\section*{Template filling time: what if metal also deposits on the walls?}

A crystal that grows from the closed end of a uniform tube of length $H$ towards the open mouth fills the tube in the time
\begin{equation}
t_{\mathrm{fill}}=\frac{H}{Vn}\left(\frac{1}{k}+\frac{H}{2D_0}\right).
\label{eq:base}
\end{equation}
Here $V$ is the solid volume per metal atom, $n$ the metal number density in the gas at the mouth, $k$ the surface rate constant of the growth front, and $D_0$ the Knudsen diffusivity of the empty tube. This page examines one assumption behind equation~(\ref{eq:base}): the side walls take up no metal. We find where it enters, drop it, and work out the first correction for InGaAs in a template 30 nm wide.

\subsection*{Model and conventions}

\begin{itemize}
\item The coordinate $z$ runs inwards from the mouth at $z=0$. The front sits at $z=L(t)$, so $L$ falls from $H$ to $0$ during growth.
\item The tube is circular with initial diameter $w_0$. Transport follows Knudsen's law for diffuse reflection at all $L$, with diffusivity proportional to the current diameter $w$.
\item Indium and gallium are lumped into one carrier with one metal atom per molecule. The model gives a filling time and no composition.
\item The front consumes $k\,c(L)$ metal atoms per unit area and time, where $c(z,t)$ is the gas density in the tube.
\item The density at the mouth stays at $n$, and $Vn\ll 1$. The gas profile is therefore treated as steady at each position of the front.
\end{itemize}

\subsection*{Where the assumption enters}

With inert walls, no metal leaves the gas between mouth and front. The flux density $J$ is then the same at every $z$, and the density profile is a straight line:
\begin{equation}
J=\frac{D_0\,[n-c(L)]}{L}=k\,c(L)
\quad\Rightarrow\quad
J=\frac{n}{1/k+L/D_0}.
\end{equation}
The front moves at $-\mathrm{d}L/\mathrm{d}t=VJ$. Integration from $L=H$ to $L=0$ gives equation~(\ref{eq:base}).

The assumption is used twice in this argument. It makes $J$ independent of $z$, and it keeps the diameter, and with it the diffusivity, at the initial value. A wall deposit breaks both, so a consistent correction must contain \emph{depletion} of the gas and \emph{narrowing} of the bore.

\subsection*{Dropping it}

Let the wall consume $k_{\mathrm w}c$ metal atoms per unit area and time, and let its deposit have the same volume $V$ per metal atom as the crystal. Three dimensionless numbers describe the problem:
\begin{equation}
\beta=\frac{kH}{D_0},\qquad
\omega=\frac{k_{\mathrm w}}{k},\qquad
\lambda=\frac{2\omega H}{w_0}.
\end{equation}
The kinetic limit is $\beta\ll 1$. We work to first order in $\beta$ at fixed $\lambda<1$.

\paragraph{Step 1: the diameter.}
At zeroth order in $\beta$ the gas density is $n$ everywhere in the tube. The front then moves at $Vkn$, while the wall deposit thickens at $Vk_{\mathrm w}n$ on each side. Dividing the two rates gives $\mathrm{d}w/\mathrm{d}L=2\omega$, so
\begin{equation}
w=w_0-2\omega(H-L)=w_0\,g(s),
\qquad g(s)=1-\lambda(1-s),
\qquad s=\frac{L}{H}.
\label{eq:width}
\end{equation}
The open part of the bore is uniform at this order. When the front reaches the mouth, its diameter is $w_0(1-\lambda)$. This gives $\lambda$ its meaning: it is the fraction of the diameter lost at the mouth by the end of the fill. The condition $\lambda<1$ says that the mouth is still open at that moment.

\paragraph{Step 2: the gas density at the front.}
A circular bore has a perimeter-to-area ratio of $4/w$. The steady balance with diffusivity $D=D_0g$ is
\begin{equation}
D\,\frac{\partial^2 c}{\partial z^2}=\frac{4k_{\mathrm w}}{w}\,c,
\qquad c(0)=n,
\qquad -D\left.\frac{\partial c}{\partial z}\right|_{z=L}=k\,c(L).
\end{equation}
To first order in $1/D$ we may put $c=n$ in both consumption terms. The flux density at $z$ must feed the front and all the wall between $z$ and $L$:
\begin{equation}
j(z)=kn+\frac{4k_{\mathrm w}n}{w}(L-z).
\end{equation}
The drop in density is the integral of $j/D$ from $0$ to $L$, which gives
\begin{equation}
\frac{c(L)}{n}=1-\frac{1}{D}\left(kL+\frac{2k_{\mathrm w}L^2}{w}\right)
=1-\beta\left(\frac{s}{g}+\frac{\lambda s^2}{g^2}\right).
\label{eq:front}
\end{equation}

\paragraph{Step 3: the time.}
The front still moves at $Vk\,c(L)$. With $t_0=H/(Vkn)$, the filling time is $t_0$ times the integral of $n/c(L)$ over $s$. To first order in $\beta$,
\begin{equation}
t_{\mathrm{fill}}=t_0\,[1+\beta I(\lambda)],
\qquad
I(\lambda)=\int_0^1\left(\frac{s}{g}+\frac{\lambda s^2}{g^2}\right)\mathrm{d}s .
\label{eq:I}
\end{equation}
The order-$\beta$ error of the diameter in equation~(\ref{eq:width}) enters a term that already carries a factor $\beta$. It therefore changes the time at order $\beta^2$, which is beyond the order kept.

\paragraph{Step 4: the first correction.}
Now expand the integrand to first order in $\lambda$. The term $s/g$ contributes $s+\lambda s(1-s)$, and the second term contributes $\lambda s^2$. Their sum is $s(1+\lambda)$, so
\begin{equation}
t_{\mathrm{fill}}\simeq t_0\left[1+\frac{\beta}{2}(1+\lambda)\right]
=\frac{H}{Vn}\left[\frac1k+\frac{H}{2D_0}\left(1+\frac{2k_{\mathrm w}H}{k\,w_0}\right)\right].
\label{eq:result}
\end{equation}
For $k_{\mathrm w}=0$ this is equation~(\ref{eq:base}). The wall multiplies the diffusion term by $1+\lambda$ and leaves the kinetic term alone.

The added time $t_0\beta\lambda/2$ has two parts. Depletion supplies $t_0\beta\lambda/3$, from the integral of $s^2$. Narrowing supplies $t_0\beta\lambda/6$, from the integral of $s(1-s)$. A calculation that lets the wall consume gas but holds the diameter fixed thus misses one third of the first correction.

\paragraph{Larger $\lambda$.}
The integral in equation~(\ref{eq:I}) can also be done without expanding in $\lambda$:
\begin{equation}
I(\lambda)=\frac{3}{\lambda}+\frac{3(1-\lambda)\ln(1-\lambda)}{\lambda^2}-1
=\frac12+\frac{\lambda}{2}+\frac{\lambda^2}{4}+\dots
\label{eq:closed}
\end{equation}
We use it below to measure what the expansion in $\lambda$ leaves out.

\subsection*{Size of the correction in the 30 nm template}

Take a tube 500 nm long at 820 K. The remaining inputs are assumed model parameters: a metal-carrier pressure of 1 Pa at the mouth, a carrier mass of 140 amu, a front rate constant $k$ of 10 cm/s, a solid volume $V$ of 0.05 nm$^3$ per metal atom, and a wall-to-front ratio $\omega$ of 0.005. The numbers that follow belong to this model.

The density is $n=p/(k_{\mathrm B}T)$ for an ideal gas. The diffusivity of a long circular tube is
\begin{equation}
D_0=\frac{w_0\bar v}{3},\qquad
\bar v=\sqrt{\frac{8k_{\mathrm B}T}{\pi m}},
\end{equation}
which gives $D_0$ = 0.0352 cm$^2$/s and $\beta$ = 0.0142. The model is therefore in the kinetic limit. The purely kinetic filling time $t_0$ is 1132 s, and diffusion with inert walls adds 8.04 s.

The wall ratio gives $\lambda$ = 0.167. By equation~(\ref{eq:result}), wall deposition adds a further 1.34 s, or 0.118\,\% of $t_0$. Equation~(\ref{eq:closed}) gives 1.46 s for the same quantity. The table repeats the estimate for a smaller and a larger assumed $\omega$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\omega$ & front diameter & wall share of & added time, & added time,\\
 & at mouth (nm) & bore volume (\%) & first order (s) & closed form (s)\\
\hline
0.001 & 29 & 3.30 & 0.268 & 0.272\\
0.005 & 25 & 15.7 & 1.34 & 1.46\\
0.01 & 20 & 29.6 & 2.68 & 3.24\\
\hline
\end{tabular}
\end{center}

\subsection*{Why so much deposit costs so little time}

The third column follows from equation~(\ref{eq:width}). The crystal left behind at depth $L$ has the diameter $w_0g(s)$, and the wall deposit fills the rest of the cross-section. Its share of the bore volume is
\begin{equation}
\int_0^1(1-g^2)\,\mathrm{d}s=\lambda-\frac{\lambda^2}{3}.
\label{eq:share}
\end{equation}
For $\omega$ = 0.005 this is 15.7\,\% of the bore, while the filling time grows by less than one per cent.

It is tempting to argue that if a certain share of the metal ends up on the walls, filling must take longer by a similar share. That argument overlooks that the wall deposit itself fills part of the bore, which the crystal then need not fill, and it assumes that the tube receives metal at a fixed rate. In the model the density at the mouth is fixed instead, and the tube draws whatever flux its surfaces consume. The front slows down when $c(L)$ falls, and equation~(\ref{eq:front}) shows that every contribution to this fall carries a factor $\beta$. The volume share in equation~(\ref{eq:share}) carries no such factor.

The wall deposit's share of the bore volume is set against the filling time it adds, relative to $t_0$ and taken from equation~(\ref{eq:closed}), as $\omega$ varies in a tube with $w_0$ = 30 nm, $H$ = 500 nm and $\beta$ = 0.0142. Both rise with $\omega$, but the added time stays more than an order of magnitude below the volume share over the whole range shown.

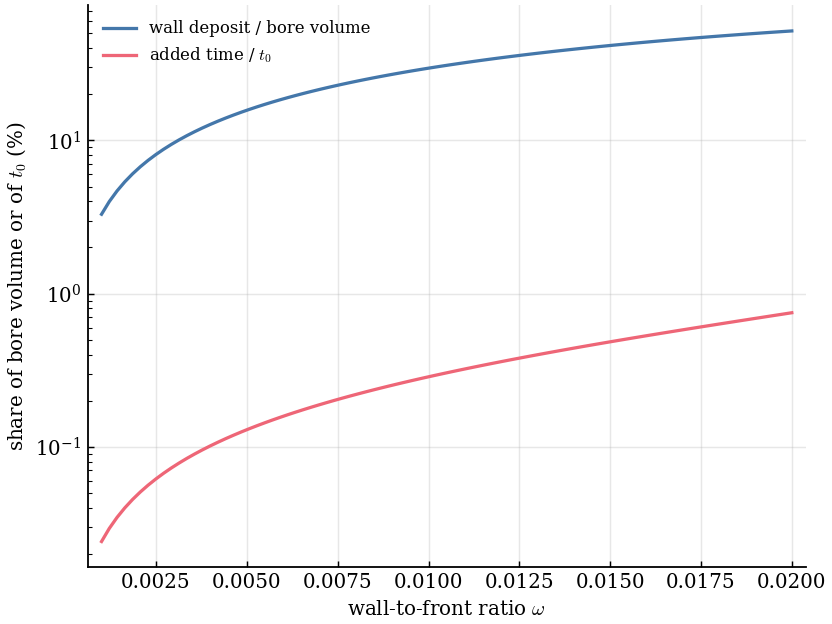

\subsection*{Using the result}

The filling time is thus a weak indicator of wall deposition in the kinetic limit, and the shape of the crystal is a strong one. If a cross-section shows the boundary between crystal and wall deposit, read the crystal diameter $w_{\mathrm m}$ at the mouth just as the fill completes. Equation~(\ref{eq:width}) then gives
\begin{equation}
\lambda=1-\frac{w_{\mathrm m}}{w_0},
\qquad
\frac{k_{\mathrm w}}{k}=\frac{w_0-w_{\mathrm m}}{2H},
\end{equation}
and the first correction to the time follows as
\begin{equation}
\frac{\Delta t}{t_0}=\frac{\beta}{2}\left(1-\frac{w_{\mathrm m}}{w_0}\right).
\end{equation}
The estimate needs $\beta\ll1$ and $\lambda\ll1$. For larger $\lambda<1$, still with $\beta\ll1$ at that fixed $\lambda$, replace the right-hand side by $\beta[I(\lambda)-1/2]$.